# Margin comments on the radiative drift voltage of a p-i-n diode

### 1. On "a uniform plasma recombines radiatively"

An undoped layer $0<x<W$ lies between a p-type contact at $x=0$ and an n-type contact at $x=W$, and carries a steady forward current density $J$. The premises are these:

- The plasma is neutral, uniform and at high level: $n=p\gg n_i$, with $n_i$ the intrinsic density.
- The mobilities $\mu_n,\mu_p$ and the temperature $T$ are constant, and the carriers obey Boltzmann statistics.
- Each contact injects one carrier type and blocks the other, so the whole current recombines in the layer.
- Pairs recombine by emitting photons at the rate $Bn^2$ per volume. A fraction $P$ of the photons is reabsorbed in the layer, each making one pair. Neither $B$ nor $P$ depends on density.

Write $q$ for the elementary charge and

$$\mu=\mu_n+\mu_p,\qquad s=\mu_n/\mu,\qquad b=B(1-P),\qquad V_T=k_BT/q .$$

The drift voltage is defined as the ohmic integral $V_m=J\int_0^W dx/\sigma$, with conductivity $\sigma=q(\mu_n n+\mu_p p)$.

Injection and reabsorption together balance emission: $J/q+PBn^2W=Bn^2W$. The density and the net lifetime are therefore

$$n_0=\sqrt{\frac{J}{qWb}},\qquad \tau=\frac{1}{bn_0}=\frac{qWn_0}{J}. \tag{1}$$

With $\sigma=q\mu n_0$, the drift voltage takes the value

$$V_0=\frac{JW}{q\mu n_0}=\frac{W^2}{\mu\tau}=\frac{W^{3/2}}{\mu_n+\mu_p}\sqrt{\frac{JB(1-P)}{q}}. \tag{2}$$

At fixed current, recycling raises the density by $1/\sqrt{1-P}$ and lowers the drift voltage by the factor $\sqrt{1-P}$.

### 2. On where the exponents come from

Let $j=J/q$. The quantities $j$, $b$, $W$ and $\mu$ have the units m⁻² s⁻¹, m³ s⁻¹, m and m² V⁻¹ s⁻¹. Together with $V_0$ they make five quantities in three base units, so Buckingham's theorem leaves two groups:

$$\mu V_0=jW^4\,f\!\left(\frac{b}{jW^5}\right).$$

Units leave $f$ free. The pair balance and Ohm's law, however, are unchanged at fixed voltage by the rescaling $n\to kn$, $j\to kj$, $b\to b/k$. This demands $kf(y/k^2)=f(y)$, hence $f(y)=f(1)\sqrt y$, and (2) fixes $f(1)=1$.

The square root thus expresses the quadratic recombination law. It makes $J$ and $1-P$ enter through their product, so recycling acts on $V_0$ like a reduction of the current to $J(1-P)$.

### 3. On the size of the result

Take a model GaN diode with $W$ = 10 µm, $J$ = 5000 A/cm², $P$ = 0.9 and $T$ = 300 K. Assume $B$ = 10⁻¹¹ cm³/s, $\mu_n$ = 1000 cm²/(V s) and $\mu_p$ = 30 cm²/(V s). These are model parameters, and all numbers that follow belong to the model.

| | $P=0$ | $P$ = 0.9 |
|---|---|---|
| $n_0$ (cm⁻³) | 1.77 × 10¹⁸ | 5.59 × 10¹⁸ |
| $\tau$ (ns) | 56.6 | 179 |
| $V_0$ (mV) | 17.2 | 5.42 |

The ratio of the voltages is 0.316. Comments 4 to 7 each change one premise and keep the others.

### 4. On "a fraction P", when the thickness changes

The power $W^{3/2}$ holds at fixed $P$. To find how $P$ can depend on $W$, take isotropic emission, a single absorption coefficient $\alpha$ and faces that return no light. Put $z=\alpha W$ and $E_m(z)=\int_1^\infty e^{-zt}t^{-m}dt$.

Averaged over direction, a photon born at depth $x$ leaves through the face at $x=0$ with probability $E_2(\alpha x)/2$. Adding the other face and averaging over depth gives

$$1-P=\frac{\tfrac12-E_3(z)}{z}. \tag{3}$$

**Thin layer.** The series $E_3=\tfrac12-z+\tfrac12z^2(\tfrac32-\gamma-\ln z)+\dots$, with Euler's constant $\gamma$, gives

$$P\simeq\frac z2\left(\ln\frac1z+\frac32-\gamma\right).$$

Recycling then multiplies the voltage by $\sqrt{1-P}\simeq1-P/2$.

**Thick layer.** Since $E_3<e^{-z}/z$, the escape fraction tends to $1/(2z)$ with a relative correction smaller than $2e^{-z}/z$. Then

$$V_0\simeq\frac W\mu\sqrt{\frac{JB}{2q\alpha}},$$

which is linear in $W$. The two asymptotes of $1-P$ meet at $z=1/2$. In this geometry the chosen $P$ corresponds to $z$ = 4.99, on the thick side.

### 5. On the limit P → 1

Equation (2) vanishes as $P\to1$ because it contains no other loss. Add a defect rate $An$ and an Auger rate $Cn^3$:

$$\frac{J}{qW}=An+bn^2+Cn^3 .$$

With $\Lambda=V_m/V_0=n_0/n$ this becomes

$$\Lambda^3=a\Lambda^2+\Lambda+c,\qquad a=A\tau,\qquad c=\frac{Cn_0}{b}. \tag{4}$$

**Both losses small.** Linearising about $\Lambda=1$ gives $\Lambda\simeq1+(a+c)/2$.

**Defects dominant.** For $c=0$ the root is $\Lambda=a/2+\sqrt{1+a^2/4}$, which tends to $a+1/a$ at large $a$. Thus

$$V_m\simeq\frac{AW^2}{\mu}\left(1+\frac1{a^2}\right).$$

The leading term contains neither $J$ nor $P$.

**Auger loss dominant.** For $a=0$ and large $c$, one iteration gives $\Lambda\simeq c^{1/3}+1/(3c^{1/3})$, so

$$V_m\simeq\frac{C^{1/3}W^{4/3}}{\mu}\left(\frac Jq\right)^{2/3}\left(1+\frac1{3c^{2/3}}\right).$$

The leading term is again independent of $P$. These two asymptotes cross $V_0$ at $a=1$ and at $c=1$.

The radiative rate exceeds each of the other two when $A/b<n<b/C$. This window exists if

$$1-P>\frac{\sqrt{AC}}{B},$$

a condition free of $J$ and $W$.

At $P=1$ the density reaches the root $n_1$ of $An_1+Cn_1^3=J/(qW)$, and the voltage has the floor $V_1=JW/(q\mu n_1)$. Linearising the balance in $b$ gives

$$V_m\simeq V_1\left(1+\frac{Bn_1(1-P)}{A+3Cn_1^2}\right).$$

The floor is approached linearly in $1-P$.

Assume $A$ = 10⁶ s⁻¹ and $C$ = 10⁻³² cm⁶/s. Then $a$ = 0.179 and $c$ = 0.0559. The root of (4) is $\Lambda$ = 1.118, against 1.117 from the linear form. The window closes at $P$ = 0.990, and the floor is 2.45 mV.

### 6. On "high level"

Give the layer a density $N$ of ionised donors, so that $n=p+N$, and let the net radiative rate be $bnp$. The balance reads $p(p+N)=n_0^2$. With $\nu=N/n_0$ its root is $p/n_0=\sqrt{1+\nu^2/4}-\nu/2$. Since $\sigma=q\mu(p+sN)$,

$$\frac{V_m}{V_0}=\frac{1}{\sqrt{1+\nu^2/4}+(s-\tfrac12)\nu}. \tag{5}$$

For small $\nu$ this is $1-(s-\tfrac12)\nu$. To first order the donors add $N/2$ electrons and remove $N/2$ holes, so the correction vanishes for equal mobilities.

For large $\nu$,

$$V_m\simeq\frac{JW}{q\mu_nN}\left(1-\frac1{s\nu^2}\right).$$

The leading term is the unmodulated resistor, which does not depend on $P$. It crosses $V_0$ at $\nu=1/s$.

With an assumed $N$ = 10¹⁶ cm⁻³, the resistor would drop 3.12 V. The model has $\nu$ = 0.00179, and (5) gives $V_m/V_0$ = 0.9992.

### 7. On "uniform"

Let the density vary, and take reabsorption to be local, so that the net rate is $bn^2$ at each point. Adding the drift and diffusion currents of both carriers, with the Einstein relation, gives the field and the hole current:

$$E=\frac{J}{q\mu n}-(2s-1)\frac{V_T}{n}\frac{dn}{dx},\qquad J_p=(1-s)J-qD\frac{dn}{dx}, \tag{6}$$

where $D=2s(1-s)\mu V_T$ is the ambipolar diffusion coefficient. Continuity requires $dJ_p/dx=-qbn^2$, and the contacts impose $J_p(0)=J$ and $J_p(W)=0$. With $u=n/n_0$ and primes for derivatives in $\xi=x/W$,

$$u''=\eta u^2,\qquad u'(0)=-s\eta,\qquad u'(1)=(1-s)\eta, \tag{7}$$

$$\eta=\frac{W^2}{D\tau}=\frac{V_0}{2s(1-s)V_T}.$$

The plasma is therefore uniform when $V_0$ is small compared with $2s(1-s)V_T$. That scale is 1.46 mV in the model, which has $\eta$ = 3.71.

Let angle brackets denote the average over the layer, and put $\Phi=V_m/V_0=\langle1/u\rangle$. Integrating (7) gives $\langle u^2\rangle=1$. The Cauchy–Schwarz inequality, used twice, then yields

$$\Phi\ge\frac1{\langle u\rangle}\ge\frac1{\sqrt{\langle u^2\rangle}}=1 .$$

Equation (2) is thus a lower bound on the drift voltage of this profile.

**Small η.** To first order $u=1+\eta u_1$, with

$$u_1=\frac{\xi^2}{2}-s\xi+\frac s2-\frac16,$$

where the constant makes $\langle u_1\rangle=0$. For $\delta=u-1$, the normalisation gives $\langle\delta\rangle=-\langle\delta^2\rangle/2$. Hence $\Phi\simeq1-\langle\delta\rangle+\langle\delta^2\rangle=1+\tfrac32\langle\delta^2\rangle$, or

$$\Phi\simeq1+\frac32\left[\frac1{45}-\frac{s(1-s)}{12}\right]\eta^2. \tag{8}$$

**Any η.** The first integral of (7) is $u'^2=\tfrac23\eta(u^3-u_m^3)$, where $u_m$ is the minimum of $u$. Substitute $u=u_m(1+y^2)^{1/3}$, with $y$ of the same sign as $u'$. Then

$$d\xi=\sqrt{\frac{2}{3\eta u_m}}\,(1+y^2)^{-2/3}dy .$$

The boundary conditions make $y$ run from $-sY$ to $(1-s)Y$, with $Y^2=3\eta/(2u_m^3)$. Define

$$G=\int_{-sY}^{(1-s)Y}(1+y^2)^{-2/3}dy .$$

Requiring unit width in $\xi$ gives $u_m=\sqrt{G/Y}$ and the parametric solution

$$\eta=\tfrac23G^{3/2}Y^{1/2},\qquad \Phi=\frac{3\eta}{2G^3}\Big[\arctan(sY)+\arctan\big((1-s)Y\big)\Big]. \tag{9}$$

**Large η.** As $Y\to\infty$, the bracket tends to $\pi$ and $G$ tends to $G_\infty=\sqrt\pi\,\Gamma(1/6)/\Gamma(2/3)$. The two missing tails of the integral reduce $G$ by $3Y^{-1/3}[s^{-1/3}+(1-s)^{-1/3}]$. Eliminating $Y$ gives

$$V_m\simeq\frac{JbW^3}{q\mu D\eta_c}\left\{1+3\left(\frac{12}{\eta^2}\right)^{1/3}\left[s^{-1/3}+(1-s)^{-1/3}\right]\right\}, \tag{10}$$

with $\eta_c=2G_\infty^3/(3\pi)$ = 82.1. The minimum density saturates at $2G_\infty^2D/(3bW^2)$, independent of $J$. The drift voltage becomes linear in current, and recycling lowers it by the full factor $1-P$.

The asymptotes $\Phi=1$ and $\Phi=\eta/\eta_c$ meet at $\eta_c$, where (9) already gives $\Phi$ = 3.19.

For the model diode, (9) gives $\Phi$ = 1.15, which the expansion (8) overestimates as 1.41. Without recycling, $\eta$ = 11.7 and $\Phi$ = 1.53. Recycling therefore takes the drift voltage from 26.2 mV to 6.21 mV. The ratio, 0.237, lies between $1-P$ and $\sqrt{1-P}$.

**Neutrality.** By (6), $WE/V_T$ is a function of $\xi$, $\eta$ and $s$. Gauss's law then makes $(p-n)/n_0$ equal to its $\xi$-derivative times $(\lambda/W)^2$, where $\lambda^2=\kappa\varepsilon_0V_T/(qn_0)$ and $\kappa$ is the static dielectric constant. For current along the polar axis, take $\kappa$ = 10.4 (compiled value for GaN, Ioffe Institute). Then $\lambda$ = 1.63 nm and $(\lambda/W)^2$ = 2.7 × 10⁻⁸.

### 8. On "recycling lowers the voltage"

The statement concerns $V_m$. Integrating the field in (6) gives $V_m+V_D$, where the Dember voltage is

$$V_D=(2s-1)V_T\ln\frac{u(0)}{u(1)} .$$

For small $\eta$, $u(0)-u(1)\simeq(s-\tfrac12)\eta$, so $V_D\simeq(2s-1)^2V_T\eta/2$. This is of the same order as $V_0$, and

$$V_m+V_D\simeq\frac{V_T\eta}{2}=\frac{V_0}{4s(1-s)} .$$

Even in the uniform limit, the potential drop across the layer exceeds $V_0$ by the factor $\mu^2/(4\mu_n\mu_p)$, which is 8.84 for the assumed mobilities.

Let the contacts have no resistance, and let each majority quasi-Fermi level be continuous across its junction. The terminal voltage is then the electron level at $x=W$ minus the hole level at $x=0$, divided by $q$:

$$V=2V_T\ln\frac{n_0}{n_i}+V_T\ln[u(0)u(1)]+V_m+V_D. \tag{11}$$

Since $u_1(0)+u_1(1)=1/6$, the small-$\eta$ form is

$$V\simeq2V_T\ln\frac{n_0}{n_i}+\frac23V_T\eta .$$

At fixed current, recycling raises the first term by $V_T\ln[1/(1-P)]$, while the saving in the second is of order $V_T\eta$. For small $\eta$ the terminal voltage therefore rises with $P$.

In the model diode the first term rises by 59.5 mV. The other terms of (11), evaluated with (9), fall by 37.9 mV in total. The terminal voltage rises by 21.6 mV although the drift voltage falls.

### 9. On where the square-root law ends

Each row below treats one departure from (2) alone. The crossover current is taken at fixed $W$ and $P$, and the crossover thickness at fixed $J$ and $P$.

| Departure | Scaling of its group | Crossover | $J$ (A/cm²) | $W$ (µm) | Law beyond it |
|---|---|---|---|---|---|
| Doping | $\nu\propto(Wb/J)^{1/2}$ | $\nu=1/s$ | 0.015 | 3.3 × 10⁶ | $V_m\propto JW$ |
| Defects | $a\propto[W/(Jb)]^{1/2}$ | $a=1$ | 160 | 310 | $V_m\propto W^2$ |
| Auger loss | $c\propto[J/(Wb^3)]^{1/2}$ | $c=1$ | 1.6 × 10⁶ | 0.031 | $V_m\propto J^{2/3}W^{4/3}$ |
| Diffusion | $\eta\propto(JbW^3)^{1/2}$ | $\eta=\eta_c$ | 2.4 × 10⁶ | 79 | $V_m\propto J(1-P)W^3$ |

Doping and defects bound the law at low current, and Auger loss and diffusion bound it at high current. In thickness, Auger loss sets the lower bound and the other three set upper bounds. The model diode lies on the square-root side of all four crossovers. Raising $P$ reduces $\nu$ and $\eta$ but increases $a$ and $c$: it makes the plasma denser and more uniform, and reduces the radiative share of the net recombination.

Over what range of current does the square-root law hold? The plot shows $V_m/V_0$ against $J$ for each departure alone, at $W$ = 10 µm, $P$ = 0.9 and the other parameters of the model diode. Defects lift the voltage above $V_0$ at low current, long before doping pulls it below, while at high current diffusion acts well ahead of Auger loss and has already raised it by the factor 3.19 at its nominal crossover.

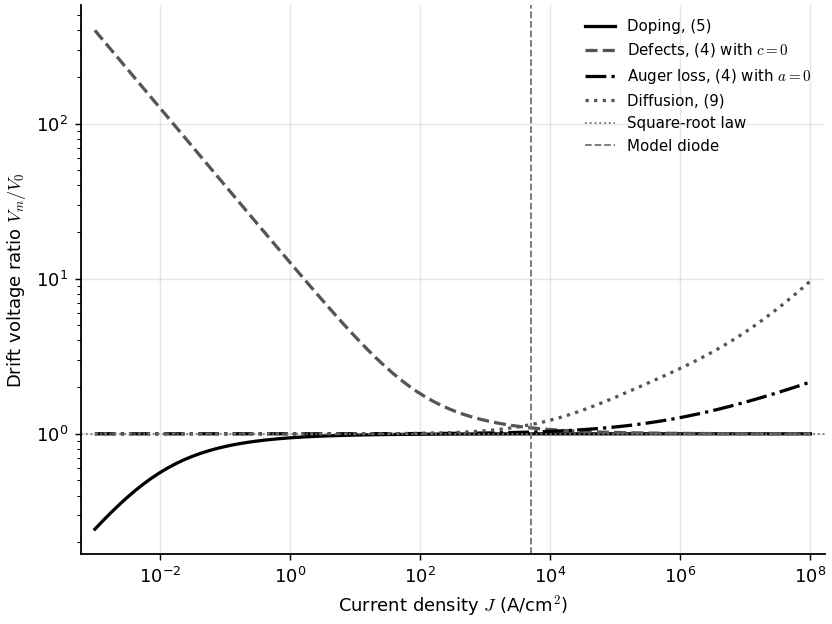

